\section{Near-field and far-field concentrations around a leak}

A gas leaking behind a tool panel enters a small pocket of air before it reaches the room. Two coupled balances, one for the pocket and one for the rest of the room, give the concentration in each.

\subsection{Premises and conventions}

The near zone has volume $V_N$ and contains the leak. The far zone, of volume $V_F$, is the rest of the room. Concentrations $C_N$ and $C_F$ are amounts of leaked gas per volume of air, in mol/m$^3$. The premises are as follows.
\begin{enumerate}
\item Each zone is uniformly mixed, and both have the same constant temperature $T$ and pressure $p$.
\item The leak releases gas into the near zone at the constant rate $G>0$, in mol/s.
\item Air passes from the near to the far zone at the volume flow $b>0$, and the same flow $b$ returns.
\item Clean supply air enters the far zone at the volume flow $Q>0$, and the exhaust draws the same flow $Q$ from the far zone.
\item The leaked gas is neither adsorbed nor consumed by reaction, and its own volume flow is left out of the air balances.
\end{enumerate}
The flows $b$ and $Q$ are independent parameters, constant in time.

\subsection{The two balances}

A volume flow carries gas at a rate equal to the flow times the concentration in the zone it leaves. The near zone gains $G$ from the leak and $bC_F$ from the returning air, and loses $bC_N$. The far zone gains $bC_N$ and loses $bC_F$ to the near zone and $QC_F$ to the exhaust. Hence
\begin{align}
V_N\frac{dC_N}{dt} &= G+bC_F-bC_N, \label{eq:near}\\
V_F\frac{dC_F}{dt} &= bC_N-(b+Q)C_F. \label{eq:far}
\end{align}
Adding the two equations cancels the exchange terms:
\begin{equation}
\frac{d}{dt}\left(V_NC_N+V_FC_F\right)=G-QC_F. \label{eq:sum}
\end{equation}

\subsection{Steady state}

Let a bar denote a steady value. With the time derivative set to zero, \eqref{eq:sum} gives
\begin{equation}
\bar C_F=\frac{G}{Q}. \label{eq:cf}
\end{equation}
The exchange flow drops out because all the leaked gas must finally leave through the exhaust, which draws air at the far-zone concentration. The steady form of \eqref{eq:near} is $b(\bar C_N-\bar C_F)=G$, so that
\begin{equation}
\bar C_N=\bar C_F+\frac{G}{b}=\frac{G}{Q}+\frac{G}{b}. \label{eq:cn}
\end{equation}
The local mixing factor $m$ is defined as the steady near-zone concentration divided by $G/Q$, the steady concentration of a single fully mixed room with the same source and exhaust. Division of \eqref{eq:cn} by $G/Q$ yields
\begin{equation}
m=\frac{\bar C_N}{G/Q}=1+\frac{Q}{b}. \label{eq:m}
\end{equation}
Equivalently, the near zone is diluted as if by an effective flow $Q_{\mathrm{eff}}=G/\bar C_N$, with
\begin{equation}
\frac{1}{Q_{\mathrm{eff}}}=\frac{1}{Q}+\frac{1}{b}.
\end{equation}
The two flows act like conductances in series, and $Q_{\mathrm{eff}}$ is smaller than either of them.

\subsection{Approach to the steady state}

Write the balances as $d\mathbf C/dt=\mathbf s-M\mathbf C$, where $\mathbf C=(C_N,C_F)^{\mathsf T}$, $\mathbf s=(G/V_N,0)^{\mathsf T}$ and
\begin{equation}
M=\begin{pmatrix} b/V_N & -b/V_N\\ -b/V_F & (b+Q)/V_F\end{pmatrix}.
\end{equation}
Its trace and determinant are
\begin{equation}
\tau=\frac{b}{V_N}+\frac{b+Q}{V_F},\qquad
\Delta=\frac{b(b+Q)-b^2}{V_NV_F}=\frac{bQ}{V_NV_F}.
\end{equation}
The eigenvalues are therefore
\begin{equation}
\lambda_\pm=\frac{\tau\pm\sqrt{\tau^2-4\Delta}}{2},\qquad
\tau^2-4\Delta=\left(\frac{b}{V_N}-\frac{b+Q}{V_F}\right)^2+\frac{4b^2}{V_NV_F}. \label{eq:lambda}
\end{equation}
The discriminant is positive, so the eigenvalues are real and distinct. Their sum $\tau$ and product $\Delta$ are positive, so both eigenvalues are positive. The deviation $\mathbf C-\bar{\mathbf C}$ obeys the homogeneous equation and is a combination of $e^{-\lambda_+t}$ and $e^{-\lambda_-t}$. It decays to zero from any initial state.

Suppose that the leak starts at $t=0$ in clean air. Then $C_N(0)=C_F(0)=0$, and \eqref{eq:near} and \eqref{eq:far} give the initial slopes $G/V_N$ and $0$. For the near zone, set
\begin{equation}
C_N(t)=\bar C_N+\alpha e^{-\lambda_+t}+\beta e^{-\lambda_-t}.
\end{equation}
The initial value and slope require
\begin{equation}
\alpha+\beta=-\bar C_N,\qquad -\lambda_+\alpha-\lambda_-\beta=\frac{G}{V_N}.
\end{equation}
Solving these two linear equations gives
\begin{equation}
\alpha=\frac{\lambda_-\bar C_N-G/V_N}{\lambda_+-\lambda_-},\qquad
\beta=\frac{G/V_N-\lambda_+\bar C_N}{\lambda_+-\lambda_-}. \label{eq:ab}
\end{equation}
The same two conditions for the far zone, with zero initial slope, give
\begin{equation}
C_F(t)=\bar C_F\left[1-\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}\right]. \label{eq:cft}
\end{equation}

Neither concentration overshoots. Differentiating the matrix equation gives $d\dot{\mathbf C}/dt=-M\dot{\mathbf C}$ with $\dot{\mathbf C}(0)=\mathbf s$, hence $\dot{\mathbf C}(t)=e^{-Mt}\mathbf s$. Choose a number $k$ larger than both diagonal elements of $M$ and put $N=kI-M$. Every element of $N$ is positive. Since $kI$ commutes with $N$,
\begin{equation}
e^{-Mt}=e^{-kt}e^{Nt},
\end{equation}
and the power series of $e^{Nt}$ has positive elements for $t>0$. Both components of $\dot{\mathbf C}$ are then positive, so the concentrations rise monotonically towards $\bar C_N$ and $\bar C_F$. For a leak that starts in clean air, the steady values are upper bounds at every finite time.

\subsection{Consequences for ventilation}

Since $G/Q>0$, equation \eqref{eq:cn} implies $\bar C_N>G/b$ for every finite exhaust flow. A near-zone limit $C_{\mathrm{lim}}$ can therefore be met by a choice of $Q$ at fixed $b$ if and only if $C_{\mathrm{lim}}>G/b$. The required flow is then
\begin{equation}
Q\ge\frac{G}{C_{\mathrm{lim}}-G/b}.
\end{equation}
Doubling $Q$ at fixed $b$ removes $G/(2Q)$ from $\bar C_N$, while doubling $b$ at fixed $Q$ removes $G/(2b)$. Relative to the original $\bar C_N=mG/Q$, and with $Q/b=m-1$, the reductions are
\begin{equation}
r_Q=\frac{1}{2m},\qquad r_b=\frac{m-1}{2m}. \label{eq:r}
\end{equation}
Doubling the exchange flow is the more effective measure when $m>2$, that is, when $Q>b$.

\subsection{Illustration: an ammonia leak behind a CVD tool panel}

Consider a model room in which ammonia escapes at 10⁻⁴ mol/s from a fitting behind the panel of a chemical vapour deposition tool. The room is exhausted at $Q=$ 0.5 m$^3$/s, its far zone has a volume of 100 m$^3$, and the air is at 295 K and 10⁵ Pa. The pocket behind the panel has an assumed volume of 0.3 m$^3$. It communicates with the room through openings of assumed total area $S=$ 0.4 m$^2$. Half of this area admits air and half releases it, at an assumed mean normal speed $u=$ 0.1 m/s. The exchange flow is then
\begin{equation}
b=\frac{Su}{2},
\end{equation}
which equals 0.0200 m$^3$/s.

Equations \eqref{eq:cf} and \eqref{eq:cn} give $\bar C_F=$ 2.00 × 10⁻⁴ mol/m$^3$ and $\bar C_N=$ 0.00520 mol/m$^3$. Treated as an ideal gas, the air contains $p/(RT)$ moles per volume, where $R$ is the gas constant. The mole fraction of ammonia is therefore
\begin{equation}
x=\frac{CRT}{p}.
\end{equation}
The far-zone value is 4.91 parts per million by mole, and the near-zone value is 128 parts per million. Their ratio is the mixing factor $m=$ 26. A detector in the far zone thus reads, at steady state, the near-zone concentration divided by this factor.

The volume flow of the leak itself is $GRT/p$. Its ratio to the exchange flow, $GRT/(pb)=\bar x_N-\bar x_F$, is 0.0123 percent. This is the size of the flow omitted by the last premise relative to $b$.

The time constants from \eqref{eq:lambda} are $1/\lambda_+=$ 15.0 s and $1/\lambda_-=$ 201 s. At 60 s after the leak starts in clean air, \eqref{eq:ab} and \eqref{eq:cft} put the near zone at 94.9 percent of its steady concentration and the far zone at 20.0 percent. At that moment the far-zone detector reads a smaller fraction of its final value than the pocket has reached of its own.

By \eqref{eq:r}, doubling the room exhaust at fixed exchange flow lowers the steady near-zone concentration by 1.92 percent. Doubling the exchange flow at fixed exhaust lowers it by 48.1 percent. In this model room, the exchange through the panel openings governs the concentration beside the leak.

The exhaust flow $Q$ is varied in the plot of the steady concentrations $\bar C_N$ and $\bar C_F$, with the leak rate held at 10⁻⁴ mol/s and the exchange flow at 0.0200 m$^3$/s. The two curves lie close together where $Q$ is well below $b$. Beyond $Q=b$ the near-zone concentration levels off towards its lower bound $G/b$, while the far-zone concentration keeps falling as $1/Q$.

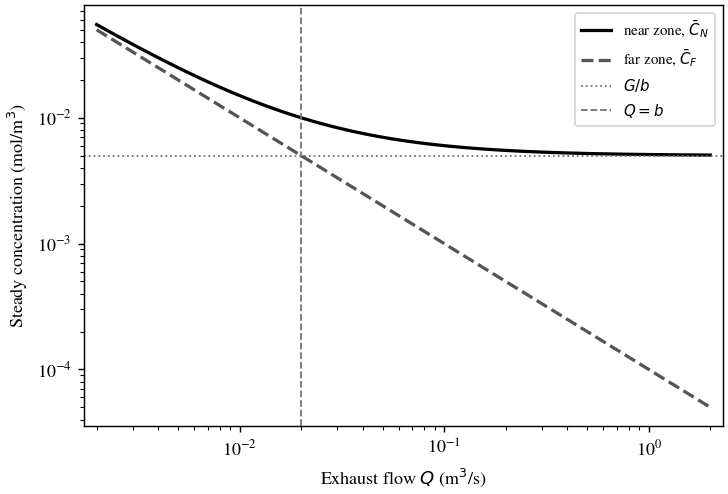

